## Problem 1: How fast do radicals use up oxygen?

**Lecturer:** Consider a crosslinking resist in which light produces radicals at the rate $R_i$ per unit volume. $R_i$ counts radicals, so a photolysis event that yields two of them counts twice. A fresh radical has two possible fates. It meets dissolved oxygen, at the rate $k_O C n$ per volume, or it adds to a monomer and starts a chain, at the rate $k_m n$. Here $C$ is the oxygen concentration and $n$ the concentration of fresh radicals.

Three premises complete the model: each scavenged radical takes one oxygen molecule, its product starts no chain and takes no more oxygen, and a started chain takes none either. Find the oxygen consumption $S$ per volume when $n$ is steady, and its limit for fast scavenging.

**Solution.** The radical balance is

$$0=R_i-k_O C n-k_m n ,\qquad n=\frac{R_i}{k_O C+k_m}.$$

With $K=k_m/k_O$, the consumption is

$$S=k_O C n=R_i\,\frac{C}{C+K}.$$

For $K\to0$ at fixed $C>0$, this becomes $S=R_i$.

**Student:** I object. The scavenging rate contains $C$. If I halve the oxygen, shouldn't the consumption halve as well?

**Lecturer:** It would if $n$ stayed put. In the limit, $n=R_i/(k_O C)$. Halving $C$ doubles $n$, and the product is unchanged. The supply of radicals sets the pace.

**Student:** And where there is no oxygen at all?

**Lecturer:** There $S=0$, and every fresh radical starts a chain. In the limit $K\to0$ the film therefore divides into two kinds of region. Where $C>0$, every radical is scavenged and no chain starts; call that region inhibited. Where $C=0$, the resist crosslinks.

## Problem 2: What happens while the cover sheet is on?

**Lecturer:** Now take a dry-film resist laminated to a substrate, with its cover sheet still in place. Treat both the sheet and the substrate as impermeable to oxygen. The film starts with the uniform concentration $C_0$ that it would hold in equilibrium with air. Initiation is uniform in depth and constant in time, and $K\to0$. When does crosslinking begin?

**Solution.** The initial concentration and the sink are both uniform, and no oxygen crosses either face. No gradient develops, so diffusion carries nothing:

$$\frac{dC}{dt}=-R_i,\qquad C(t)=C_0-R_i t .$$

Oxygen runs out everywhere at the same moment,

$$t_0=\frac{C_0}{R_i}.$$

After $t_0$ the whole film crosslinks.

**Student:** Then why worry about the cover sheet? Couldn't I peel it off and expose for longer than $t_0$?

**Lecturer:** Look at the surface once the sheet is gone. Let the air hold the concentration just inside the resist at its equilibrium value $C_0$. At that plane $C$ never reaches zero, however long you expose. The sealed film had a finite stock of oxygen, while the open film has a supply. The question changes from "how long?" to "how deep?"

## Problem 3: How deep is the inhibited layer?

**Lecturer:** Measure $z$ downward from the open surface. Oxygen diffuses with a constant coefficient $D$, and its downward flux is $J=-D\,dC/dz$. Radicals react at the depth where they are made. Suppose the film is thick enough for oxygen to vanish at some depth $L$ inside it. Find $L$ in the steady state, with $K\to0$.

**Solution.** In the inhibited layer, diffusion balances consumption:

$$D\,\frac{d^2C}{dz^2}=R_i,\qquad 0<z<L .$$

The conditions are

$$C(0)=C_0,\qquad C(L)=0,\qquad \left.\frac{dC}{dz}\right|_{L}=0 .$$

**Student:** Stop there. A second-order equation takes two conditions. You wrote three.

**Lecturer:** There are three unknowns: two integration constants and $L$ itself.

**Student:** Fine, but why must the slope vanish? Couldn't the profile run into zero at an angle?

**Lecturer:** An angle would mean a finite flux arriving at the plane $z=L$. Below that plane $C=0$, so no flux leaves it. The plane would have to destroy oxygen at a finite rate per area. But consumption is at most $R_i$ per volume, and a slice of vanishing thickness consumes a vanishing amount per area. The flux is therefore continuous, and it is zero at $L$.

Integrate once, starting from the front:

$$\frac{dC}{dz}=-\frac{R_i}{D}(L-z).$$

Integrate again, starting from the surface:

$$C(z)=C_0-\frac{R_i}{D}\left(Lz-\frac{z^2}{2}\right).$$

Setting $C(L)=0$ gives $C_0=R_iL^2/(2D)$, hence

$$\boxed{L=\sqrt{\frac{2DC_0}{R_i}}},\qquad C(z)=C_0\left(1-\frac{z}{L}\right)^2 .$$

**Student:** I can get an answer in one line. The concentration drops by $C_0$ over $L$, so the inflow is $DC_0/L$. The layer consumes $R_iL$. Equate them, and there is no factor of 2. What is wrong with that?

**Lecturer:** You used a straight profile. A straight profile carries the same flux at every depth, so nothing would be consumed on the way down. The flux here is

$$J(z)=R_i(L-z),$$

which falls steadily as radicals take their share. At the surface the slope has magnitude $2C_0/L$, twice your estimate. Repeat your balance with it:

$$\frac{2DC_0}{L}=R_iL .$$

That returns the boxed result.

**Student:** Is there a link to the sealed film?

**Lecturer:** Substitute $t_0=C_0/R_i$:

$$L=\sqrt{2Dt_0}.$$

For the same $C_0$ and $R_i$, the induction time under the cover sheet and the diffusion coefficient together fix the inhibited depth after peeling.

## Problem 4: What if scavenging is not infinitely fast?

**Student:** I'm still uneasy about $K\to0$. Near the front $C$ goes to zero, so $C$ must drop below any finite $K$ there. Doesn't the argument collapse exactly where you need it?

**Lecturer:** Then let us keep $K$ finite and calculate the change. Let the film extend without limit in depth, with $C$ and $dC/dz$ tending to zero far down. Since there is no longer a sharp front, define an equivalent depth by adding up the scavenged fraction of the radicals:

$$L_{\mathrm{eq}}=\int_0^\infty\frac{C}{C+K}\,dz .$$

Find $L_{\mathrm{eq}}$.

**Solution.** The steady balance is

$$D\,\frac{d^2C}{dz^2}=R_i\frac{C}{C+K}.$$

Integrating it over all depths shows that the surface flux is $J(0)=R_iL_{\mathrm{eq}}$. To find that flux, multiply the balance by $dC/dz$ and integrate from far down up to the surface:

$$\frac D2\left(\frac{dC}{dz}\right)^2_{z=0}
=R_i\int_0^{C_0}\frac{y}{y+K}\,dy
=R_i\left[C_0-K\ln\left(1+\frac{C_0}{K}\right)\right].$$

Since $J(0)^2=D^2(dC/dz)^2_{z=0}$, division by $R_i^2$ gives, with $\kappa=K/C_0$,

$$L_{\mathrm{eq}}=L\sqrt{1-\kappa\ln\left(1+\frac1\kappa\right)} .$$

For $\kappa\to0$ the square root tends to 1, and $L_{\mathrm{eq}}\to L$.

**Student:** Put a number on it.

**Lecturer:** For an assumed $\kappa=$ 0.01, the ratio $L_{\mathrm{eq}}/L$ is 0.977. The region where $C$ is comparable with $K$ does exist, as you said. In this example it changes the equivalent depth by less than a twentieth. From here on we return to $K\to0$.

## Problem 5: What if the film is thinner than $L$?

**Lecturer:** Now the open film has thickness $d<L$ and sits on an impermeable substrate. Here $L$ is simply the length $\sqrt{2DC_0/R_i}$. Find the steady oxygen profile and decide whether any part of the film crosslinks.

**Solution.** Try a profile with oxygen at every depth. The equation is still $D\,d^2C/dz^2=R_i$, but the lower condition now comes from the substrate: $dC/dz=0$ at $z=d$. Integration gives

$$C_s(z)=C_0-\frac{R_i}{D}\left(dz-\frac{z^2}{2}\right).$$

Its lowest value is at the base:

$$C_s(d)=C_0-\frac{R_id^2}{2D}=C_0\left(1-\frac{d^2}{L^2}\right).$$

For $d<L$ this is positive. The trial profile is consistent, and the film is inhibited from top to bottom.

**Student:** That is the steady state. What if I catch the film earlier? Perhaps the base runs out of oxygen for a while before the supply from above arrives.

**Lecturer:** Start with the film saturated at $C_0$, as it was under the cover sheet, and switch on a constant $R_i$. Let $w=C-C_s$. As long as oxygen remains everywhere, the sink cancels in the difference:

$$\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial z^2},\qquad w(0,t)=0,\qquad \left.\frac{\partial w}{\partial z}\right|_{d}=0 .$$

At the start, $w=C_0-C_s\ge0$. Reflect the film about its base. The doubled film has $w=0$ at both ends and a nonnegative start, so the maximum principle for the diffusion equation keeps $w\ge0$.

Thus $C\ge C_s>0$ at all later times. The base never runs out, and the condition "as long as oxygen remains everywhere" is never broken.

**Student:** So a longer exposure cannot rescue it?

**Lecturer:** Not at the same $R_i$, under these premises. What you can change is $R_i$. The film leaves the wholly inhibited regime when $L$ falls below $d$, which requires

$$R_i>R_c=\frac{2DC_0}{d^2}.$$

**Student:** And if I lift the film off its substrate, so that air reaches both faces?

**Lecturer:** By symmetry the flux vanishes at the midplane, which then plays the part of the impermeable base. Replace $d$ by $d/2$: the film is wholly inhibited if $d<2L$. The condition $d<L$ belongs to one open face and one sealed face.

## Problem 6: A dry film after its cover sheet is removed

**Lecturer:** Now apply the chain to a model dry-film resist of thickness 30 µm on an impermeable substrate. Its parameters are assumed: $D=$ 1 µm²/s, $C_0=$ 1 mol/m³ and $R_i=$ 0.1 mol/(m³ s). Initiation is uniform through the film, $R_i$ is proportional to the light intensity, and the film starts saturated with oxygen.

1. How long is the induction time with the cover sheet on?
2. After the sheet is removed, how thick are the steady inhibited layer and the crosslinked part beneath it?
3. The lamp is dimmed by a factor of 100. What happens to the open film?
4. Which initiation rate limits the steady inhibited layer to 2 µm?

**Solution, part 1.** With the sheet on,

$$t_0=\frac{C_0}{R_i},$$

which is 10 s.

**Solution, part 2.** With the sheet off,

$$L=\sqrt{\frac{2DC_0}{R_i}},$$

which is 4.47 µm. This is less than $d$, so a front exists inside the film. The crosslinked part has the thickness $d-L$, or 25.5 µm.

**Student:** So removing the sheet costs me the top of the film and leaves the bottom attached to the substrate?

**Lecturer:** In the model, yes. The uncrosslinked layer lies on the air side, because that is where oxygen enters.

**Solution, part 3.** Dimming divides $R_i$ by 100, and $L$ grows by the square root of that factor. The new length is 44.7 µm, which exceeds $d$. The open film is wholly inhibited. Its steady oxygen concentration at the base is

$$C_s(d)=C_0\left(1-\frac{d^2}{L^2}\right),$$

with the new $L$, which gives 0.550 mol/m³.

**Student:** Let me try to save it. I expose 100 times longer. The dose is the same, and so is the total number of radicals. Why isn't the result the same?

**Lecturer:** Because the air keeps supplying oxygen during the longer exposure. Problem 5 showed that $C$ stays above a positive steady profile for as long as the dimmed lamp is on. Each additional radical is scavenged by oxygen too. Intensity and time are not interchangeable here.

**Student:** And with the cover sheet on?

**Lecturer:** Then your argument about dose works. The sealed film needs $R_it_0=C_0$, whatever the intensity. Dimming stretches the induction time to 1000 s, but the oxygen does run out.

**Solution, part 4.** Solve the boxed result for the rate, with the target depth $L_t$:

$$R_i=\frac{2DC_0}{L_t^2}.$$

This gives 0.500 mol/(m³ s), which is 5 times the original rate. For comparison, the threshold for any crosslinking in the open film is $R_c=2DC_0/d^2$, or 0.00222 mol/(m³ s).

The plot below shows the steady thicknesses of the inhibited layer and the crosslinked part in the open film against $R_i$, with $d=$ 30 µm, $D=$ 1 µm²/s and $C_0=$ 1 mol/m³ held fixed. Up to $R_c$ the inhibited layer fills the whole film. Above $R_c$ it thins as the rate rises, steeply at first and then ever more slowly, and the crosslinked part takes up the rest of the thickness.

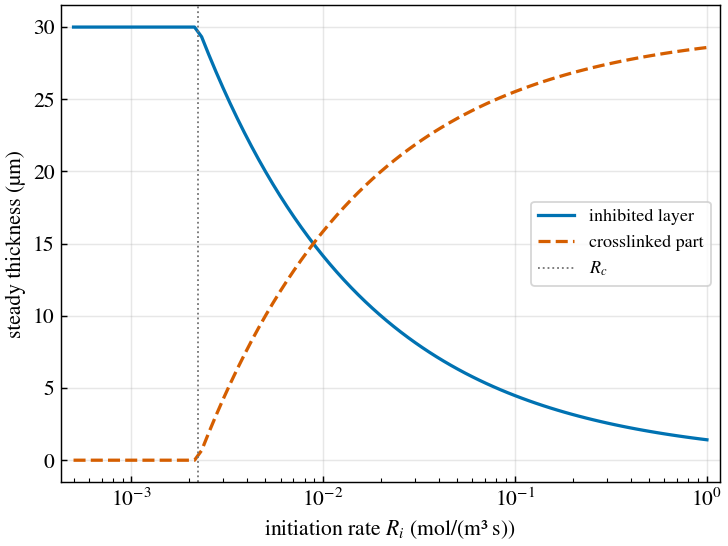

The cases for this model film are:

| Film | Initiation rate, mol/(m³ s) | $L$, µm | Steady outcome |
|---|---|---|---|
| sheet on | 0.1 | no supply | crosslinked throughout after $t_0$ |
| sheet off | 0.1 | 4.47 | inhibited above $L$, crosslinked below |
| sheet off, dimmed | 0.00100 | 44.7 | inhibited throughout |
| sheet off, brighter | 0.500 | 2 | inhibited above $L$, crosslinked below |

**Student:** Then the comparison I need is $L$ against $d$, and I have to know whether each face is open or sealed.

**Lecturer:** Yes. With one face open and the other sealed, $d<L$ leaves the whole film inhibited, and $d>L$ leaves a crosslinked part of thickness $d-L$ on the substrate.